\section{Compressibility and transverse optical frequency in rock salt crystals}

The first Szigeti relation connects the elastic response of an ionic crystal to its infrared response. For the rock salt structure it reads
\begin{equation}
B=\frac{\mu\,\omega_T^2}{6r_0}\,\frac{\varepsilon_s+2}{\varepsilon_\infty+2}.
\label{szigeti}
\end{equation}
Here $B=-V\,dp/dV$ is the bulk modulus, so that $1/B$ is the compressibility, and $r_0$ is the distance between neighbouring cations and anions. The reduced mass is $\mu=m_+m_-/(m_++m_-)$, and $\omega_T$ is the angular frequency of the transverse optical mode at long wavelength. The relative permittivity is $\varepsilon_s$ in a static field and $\varepsilon_\infty$ at frequencies far above the lattice resonance and far below the electronic ones. SI units are used, $\varepsilon_0$ is the vacuum permittivity, and $v=2r_0^3$ is the volume per ion pair.

\subsection{Model and definitions}

Ions of charge $\pm Ze$ occupy the two sublattices. Each nearest-neighbour bond has a central short-range energy $\phi(r)$, and there are six such bonds per ion pair. Let the cation sublattice move rigidly by $\mathbf u=\mathbf u_+-\mathbf u_-$ relative to the anion sublattice. The bond energy per pair is then
\begin{equation}
\Phi(\mathbf u)=\Phi(0)+\tfrac12R_0u^2 ,
\label{defR}
\end{equation}
to second order. Inversion symmetry removes the linear term, and cubic symmetry makes the quadratic term isotropic. Equation (\ref{defR}) defines the short-range force constant $R_0$.

The Coulomb forces add no further force constant. To first order, an ion of charge $q_j$ displaced by $\mathbf u_j$ equals the same charge at its lattice site plus a point dipole $q_j\mathbf u_j$. The field of the undisplaced ions vanishes at each site by inversion. Its gradient tensor there has zero trace, because the sources lie elsewhere, and cubic symmetry makes it a multiple of the unit tensor. Hence the gradient vanishes as well. What remains is the force $q_i\mathbf E_{\rm loc}$, where $\mathbf E_{\rm loc}$ is the field of all other dipoles together with any applied field.

The electrons follow the ions adiabatically. The energy per pair in a given local field is taken as the quadratic form
\begin{equation}
W=\tfrac12R_0u^2-e^*\mathbf u\cdot\mathbf E_{\rm loc}-\tfrac12\alpha E_{\rm loc}^2 ,
\label{energy}
\end{equation}
where $\alpha$ is the electronic polarizability per pair. The effective charge $e^*$ is the dipole moment per unit displacement at zero local field. It equals $Ze$ if the displacement by itself creates no electronic dipole. The derivative $-\partial W/\partial\mathbf u$ is the force on the cation, and the anion feels the opposite force. Dividing by the masses and subtracting gives
\begin{equation}
\mu\ddot{\mathbf u}=-R_0\mathbf u+e^*\mathbf E_{\rm loc}.
\label{motion}
\end{equation}
The derivative $-\partial W/\partial\mathbf E_{\rm loc}$ is the dipole moment per pair, so the polarization is
\begin{equation}
\mathbf P=\frac{1}{v}\left(e^*\mathbf u+\alpha\mathbf E_{\rm loc}\right).
\label{polar}
\end{equation}
The same $e^*$ enters both equations because both follow from one energy.

\subsection{First derivation: elimination of the charge in the unbounded crystal}

\subsubsection*{Dielectric part}

For point dipoles on sites of cubic symmetry, and a polarization that varies slowly from cell to cell, the Lorentz relation gives
\begin{equation}
\mathbf E_{\rm loc}=\mathbf E+\frac{\mathbf P}{3\varepsilon_0},
\label{lorentz}
\end{equation}
with $\mathbf E$ the macroscopic field. Let $\varepsilon$ be the relative permittivity, so that $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$. Then $\mathbf E_{\rm loc}=(\varepsilon+2)\mathbf E/3$, and
\begin{equation}
\frac{P}{3\varepsilon_0E_{\rm loc}}=\frac{\varepsilon-1}{\varepsilon+2}.
\label{ratio}
\end{equation}

Far above the lattice resonance the ions do not follow the field. Setting $\mathbf u=0$ in (\ref{polar}) gives
\begin{equation}
\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2}=\frac{\alpha}{3\varepsilon_0v}.
\label{cminf}
\end{equation}
In a static field, (\ref{motion}) gives $\mathbf u=e^*\mathbf E_{\rm loc}/R_0$, and therefore
\begin{equation}
\frac{\varepsilon_s-1}{\varepsilon_s+2}=\frac{1}{3\varepsilon_0v}\left(\alpha+\frac{e^{*2}}{R_0}\right).
\label{cms}
\end{equation}
The difference of the two left-hand sides is $3(\varepsilon_s-\varepsilon_\infty)/[(\varepsilon_s+2)(\varepsilon_\infty+2)]$. Subtraction thus isolates the ionic part:
\begin{equation}
\frac{e^{*2}}{9\varepsilon_0v}=R_0\,\frac{\varepsilon_s-\varepsilon_\infty}{(\varepsilon_s+2)(\varepsilon_\infty+2)}.
\label{charge}
\end{equation}

Now consider a transverse wave whose wavelength is long compared with $r_0$ and short enough for retardation to be neglected. Its polarization is perpendicular to the wave vector, so $\nabla\cdot\mathbf P=0$. Without free charge, $\nabla\cdot(\varepsilon_0\mathbf E+\mathbf P)=0$ then requires $\nabla\cdot\mathbf E=0$. In the electrostatic limit $\nabla\times\mathbf E=0$ also holds. A plane wave with nonzero wave vector satisfies both conditions if $\mathbf E=0$ and in no other way. The local field is therefore $\mathbf P/(3\varepsilon_0)$. Inserting it in (\ref{polar}) and using (\ref{cminf}) gives
\begin{equation}
\mathbf P=\frac{e^*\mathbf u/v}{1-\alpha/(3\varepsilon_0v)}
=\frac{\varepsilon_\infty+2}{3}\,\frac{e^*\mathbf u}{v}.
\label{pto}
\end{equation}
The equation of motion (\ref{motion}) becomes
\begin{equation}
\mu\omega_T^2=R_0-\frac{e^{*2}(\varepsilon_\infty+2)}{9\varepsilon_0v}.
\label{to}
\end{equation}
The dipole field lowers the restoring force. Substituting (\ref{charge}) removes the charge and the volume:
\begin{equation}
\mu\omega_T^2=R_0\left(1-\frac{\varepsilon_s-\varepsilon_\infty}{\varepsilon_s+2}\right)
=R_0\,\frac{\varepsilon_\infty+2}{\varepsilon_s+2}.
\label{Ra}
\end{equation}

\subsubsection*{Elastic part}

Let $\mathbf n$ be the unit vector along a bond. Primes denote derivatives of $\phi$ at $r_0$. The second-order change of the bond energy under the relative displacement is
\begin{equation}
\delta^2\phi=\tfrac12\phi''(\mathbf n\cdot\mathbf u)^2
+\frac{\phi'}{2r_0}\left[u^2-(\mathbf n\cdot\mathbf u)^2\right].
\label{bond}
\end{equation}
Summed over the six bond directions, $(\mathbf n\cdot\mathbf u)^2$ gives $2u^2$, and the bracket gives $4u^2$. Comparison with (\ref{defR}) yields
\begin{equation}
R_0=2\left(\phi''+\frac{2\phi'}{r_0}\right).
\label{Rbond}
\end{equation}

Uniform compression preserves cubic symmetry at each ion, so no dipoles appear. At fixed ionic charge the Coulomb energy scales as the inverse distance. The energy per pair is
\begin{equation}
U(r)=-\frac{K}{r}+6\phi(r),
\label{U}
\end{equation}
with $K$ independent of $r$. At zero pressure $U'(r_0)=0$, which gives $K=-6r_0^2\phi'$. The second derivative is then
\begin{equation}
U''(r_0)=-\frac{2K}{r_0^3}+6\phi''
=6\left(\phi''+\frac{2\phi'}{r_0}\right)=3R_0 .
\label{Upp}
\end{equation}
The volume per pair at spacing $r$ is $2r^3$, with derivative $6r^2$. Because $U'$ vanishes at equilibrium, the bulk modulus is
\begin{equation}
B=2r_0^3\,\frac{U''(r_0)}{(6r_0^2)^2}=\frac{U''(r_0)}{18r_0}=\frac{R_0}{6r_0}.
\label{Ba}
\end{equation}
Eliminating $R_0$ between (\ref{Ra}) and (\ref{Ba}) gives (\ref{szigeti}).

\subsection{Second derivation: the sphere mode and the equation of state}

This route finds a motion in which the local field vanishes. The frequency of that motion measures $R_0$ directly, and macroscopic electrostatics expresses the same frequency through the permittivities. The bulk modulus then follows from the pressure.

\subsubsection*{Microscopic frequency of a uniformly vibrating sphere}

Take a crystal sphere in vacuum whose radius is large compared with $r_0$ and small compared with the wavelength of light at the vibration frequency. Let the relative displacement $\mathbf u$ be uniform, with no applied field. The bulk equation of motion is used throughout the sphere, which amounts to the limit of a vanishing fraction of surface ions.

To find the local field at an interior ion, draw a smaller sphere around it that still contains many cells. A dipole $p$ along $z$, at a position $(x,y,z)$ relative to the ion and at distance $d$, contributes the $z$ component
\begin{equation}
E_z=\frac{p}{4\pi\varepsilon_0}\,\frac{3z^2-d^2}{d^5}.
\label{dip}
\end{equation}
Each sublattice has cubic symmetry about the chosen ion. In the sum over the smaller sphere, $x^2$, $y^2$ and $z^2$ therefore carry equal weight, and the sum of $3z^2-d^2$ over each shell is zero. The transverse components cancel by reflection. The dipoles near the ion produce no field there.

The remaining dipoles form a continuum between the small and the large sphere. A uniformly polarized sphere has the interior field $-\mathbf P/(3\varepsilon_0)$, independent of position and radius. The field of the region between the spheres is that of the large sphere minus that of the small one, which is zero. Hence
\begin{equation}
\mathbf E_{\rm loc}=0
\label{zero}
\end{equation}
at interior ions. Equation (\ref{motion}) reduces to a free oscillation under the short-range forces, at the frequency
\begin{equation}
\omega_S^2=\frac{R_0}{\mu}.
\label{micro}
\end{equation}
For $e^*\neq0$ this motion carries the polarization $e^*\mathbf u/v$, so it is also a macroscopic polarization oscillation of the sphere.

\subsubsection*{Macroscopic frequency of the same motion}

The macroscopic field inside the sphere is $\mathbf E=-\mathbf P/(3\varepsilon_0)$. The constitutive law is $\mathbf P=\varepsilon_0[\varepsilon(\omega)-1]\mathbf E$. A nonzero polarization satisfies both equations when
\begin{equation}
\varepsilon(\omega_S)=-2 .
\label{minus2}
\end{equation}

The infrared response is taken to have one undamped resonance. A transverse mode has polarization without macroscopic field, so $\varepsilon$ has its pole at $\omega_T$. With the prescribed static and high-frequency limits,
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+
\frac{(\varepsilon_s-\varepsilon_\infty)\,\omega_T^2}{\omega_T^2-\omega^2}.
\label{disp}
\end{equation}
Condition (\ref{minus2}) becomes
\begin{equation}
(\varepsilon_\infty+2)(\omega_S^2-\omega_T^2)=(\varepsilon_s-\varepsilon_\infty)\,\omega_T^2 ,
\label{cond}
\end{equation}
and its solution is
\begin{equation}
\omega_S^2=\omega_T^2\,\frac{\varepsilon_s+2}{\varepsilon_\infty+2}.
\label{macro}
\end{equation}
Equating (\ref{micro}) and (\ref{macro}) gives
\begin{equation}
R_0=\mu\omega_T^2\,\frac{\varepsilon_s+2}{\varepsilon_\infty+2}.
\label{Rb}
\end{equation}
Neither the effective charge nor the electronic polarizability had to be determined.

\subsubsection*{Force constant as a Laplacian}

Since $\Phi(\mathbf u)$ is isotropic to second order, $R_0$ is one third of its Laplacian with respect to $\mathbf u$ at $\mathbf u=0$. Each of the six bonds contributes the Laplacian of a central function, so
\begin{equation}
R_0=\frac{6}{3}\,\frac{1}{r_0^2}\left[\frac{d}{dr}\left(r^2\frac{d\phi}{dr}\right)\right]_{r_0}.
\label{lap}
\end{equation}

\subsubsection*{Bulk modulus from the pressure}

At spacing $r$ the volume per pair is $2r^3$. A uniform expansion by $dr$ does the work $6pr^2\,dr$ against the surroundings. This work equals the work of the internal forces. The Coulomb attraction per pair contributes $-(K/r^2)\,dr$, with $K$ constant at fixed charge, and the six bonds contribute $-6(d\phi/dr)\,dr$. Multiplying the balance by $r^2/dr$ gives the equation of state
\begin{equation}
6pr^4=-K-6r^2\frac{d\phi}{dr}.
\label{eos}
\end{equation}
In this form the Coulomb term is a constant and drops out on differentiation. At $p=0$ the derivative of the left-hand side is $6r_0^4\,dp/dr$. With (\ref{lap}) this gives
\begin{equation}
\left.\frac{dp}{dr}\right|_{r_0}=-\frac{1}{r_0^4}\left[\frac{d}{dr}\left(r^2\frac{d\phi}{dr}\right)\right]_{r_0}
=-\frac{R_0}{2r_0^2}.
\label{dpdr}
\end{equation}
Because $V\propto r^3$, the operator $V\,d/dV$ equals $(r/3)\,d/dr$. Hence
\begin{equation}
B=-\frac{r_0}{3}\left.\frac{dp}{dr}\right|_{r_0}=\frac{R_0}{6r_0}.
\label{Bb}
\end{equation}
Inserting (\ref{Rb}) again gives (\ref{szigeti}).

\subsection{What each route assumes}

\textbf{Both routes} use the following premises.
\begin{itemize}
\item The lattice is harmonic for the optical displacement, and the electrons follow adiabatically.
\item Electronic and ionic dipoles act on other ions as point dipoles at cubic sites.
\item The short-range energy is a sum of central nearest-neighbour terms $\phi(r)$, and the same $\phi$ governs the optical displacement and the compression.
\item The ionic charge stays fixed under compression.
\item The crystal is at zero pressure, and $B$ is the derivative of the static lattice energy, without vibrational contributions.
\end{itemize}

\textbf{The first route} also assumes the Lorentz relation (\ref{lorentz}) in the presence of a macroscopic field. It applies the microscopic equations in three situations: a static field, a high-frequency field and a free transverse wave. It does not presuppose a formula for $\varepsilon(\omega)$ between the two limits.

\textbf{The second route} assumes the single-resonance form (\ref{disp}) and a sphere size between the lattice spacing and the wavelength. It needs $e^*\neq0$, so that the short-range oscillation is the polarization mode of the sphere. The microscopic equation of motion is used at zero local field alone.

Neither route requires $e^*=Ze$. The effective charge cancels in the dielectric part, and the Coulomb constant $K$ cancels in the elastic part.

The restriction to nearest neighbours is essential to the elastic part. Suppose that short-range forces between like ions add an energy $w(r)$ per pair. A rigid relative displacement of the sublattices leaves distances between like ions unchanged, so $w$ adds no term to $R_0$, which is still given by (\ref{Rbond}) at the new equilibrium spacing. The equilibrium condition and the second derivative of the energy both change, and (\ref{Ba}) is replaced by
\begin{equation}
B=\frac{R_0}{6r_0}+\frac{1}{18r_0}\left(w''+\frac{2w'}{r_0}\right),
\label{second}
\end{equation}
with derivatives taken at the new equilibrium spacing. A difference between the two sides of (\ref{szigeti}) can therefore arise even when the dielectric part holds.

\subsection{Evaluation for sodium fluoride}

The input consists of the ionic masses 22.990 amu and 18.998 amu and these compiled values:

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Source\\
\hline
Lattice constant & 4.63 \AA & Wikipedia, 300 K\\
$\varepsilon_s$ & 5.072 & Andeen 1970, 300 K\\
$\varepsilon_\infty$ & 1.74 & Pishtshev 2010\\
TO wavenumber & 250.507 cm$^{-1}$ & arXiv:2311.05107\\
LO wavenumber & 421.959 cm$^{-1}$ & arXiv:2311.05107\\
$B$ & 48.5 GPa & Toher 2017\\
\end{tabular}
\end{center}

The evaluation treats these values as belonging to one state of the crystal. With $r_0=a/2$, the spacing is 2.315 \AA, and the reduced mass is 10.40 amu. The angular frequency is $\omega_T=2\pi c\tilde\nu_T$, where $\tilde\nu_T$ is the TO wavenumber and $c$ the speed of light. This gives $\mu\omega_T^2=38.5$ N/m. The permittivity factor is 1.89, so $R_0=72.7$ N/m. Equation (\ref{szigeti}) then yields
\begin{equation}
B=52.4\ {\rm GPa}.
\label{number}
\end{equation}
This exceeds the compiled bulk modulus by a factor 1.08. Read in the other direction, the compiled bulk modulus gives a TO wavenumber of 241 cm$^{-1}$.

The effective charge follows from (\ref{charge}) and is 0.840 $e$. It is smaller than the formal charge $e$ of the ions, so the evaluation does not rest on setting $e^*=e$.

The dielectric premise of the second route can be tested separately. A longitudinal mode satisfies $\varepsilon(\omega_L)=0$, and (\ref{disp}) then gives
\begin{equation}
\omega_L^2=\omega_T^2\,\frac{\varepsilon_s}{\varepsilon_\infty}.
\label{lst}
\end{equation}
The predicted LO wavenumber is 428 cm$^{-1}$, which agrees with the compiled one to within two per cent. The sphere mode (\ref{macro}) has the wavenumber 344 cm$^{-1}$, between the TO and LO values. Using (\ref{lst}) to replace $\varepsilon_s$ in (\ref{szigeti}) gives
\begin{equation}
B=\frac{\mu}{6r_0}\,\frac{\varepsilon_\infty\omega_L^2+2\omega_T^2}{\varepsilon_\infty+2}.
\label{alternative}
\end{equation}
With the compiled LO wavenumber this form yields 51.4 GPa. It also lies above the compiled bulk modulus, so replacing the static permittivity by the LO wavenumber does not remove the difference.

Where above the TO resonance does the permittivity of sodium fluoride reach the values $-2$ and 0 that fix the sphere mode and the longitudinal mode? The plot shows (\ref{disp}) against wavenumber, with $\varepsilon_s=5.072$, $\varepsilon_\infty=1.74$ and the TO wavenumber 250.507 cm$^{-1}$ held fixed. The curve rises through $-2$ at the sphere mode, 344 cm$^{-1}$, and crosses zero at 428 cm$^{-1}$, slightly above the compiled LO wavenumber.

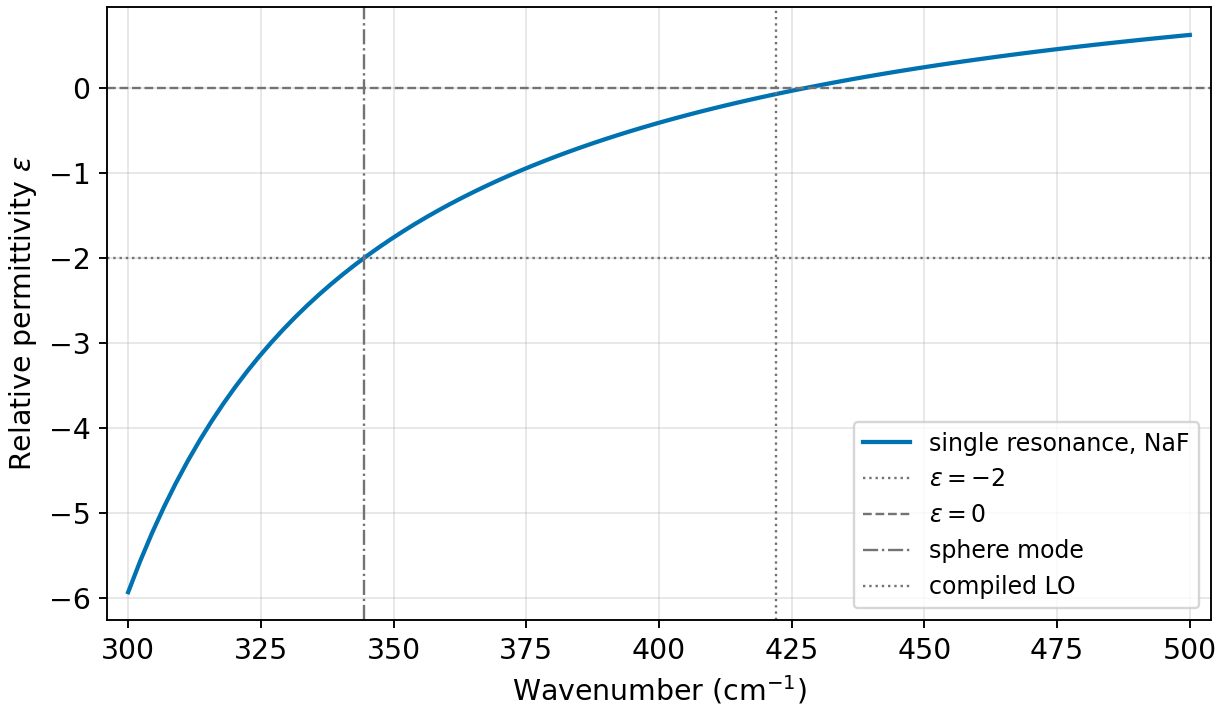

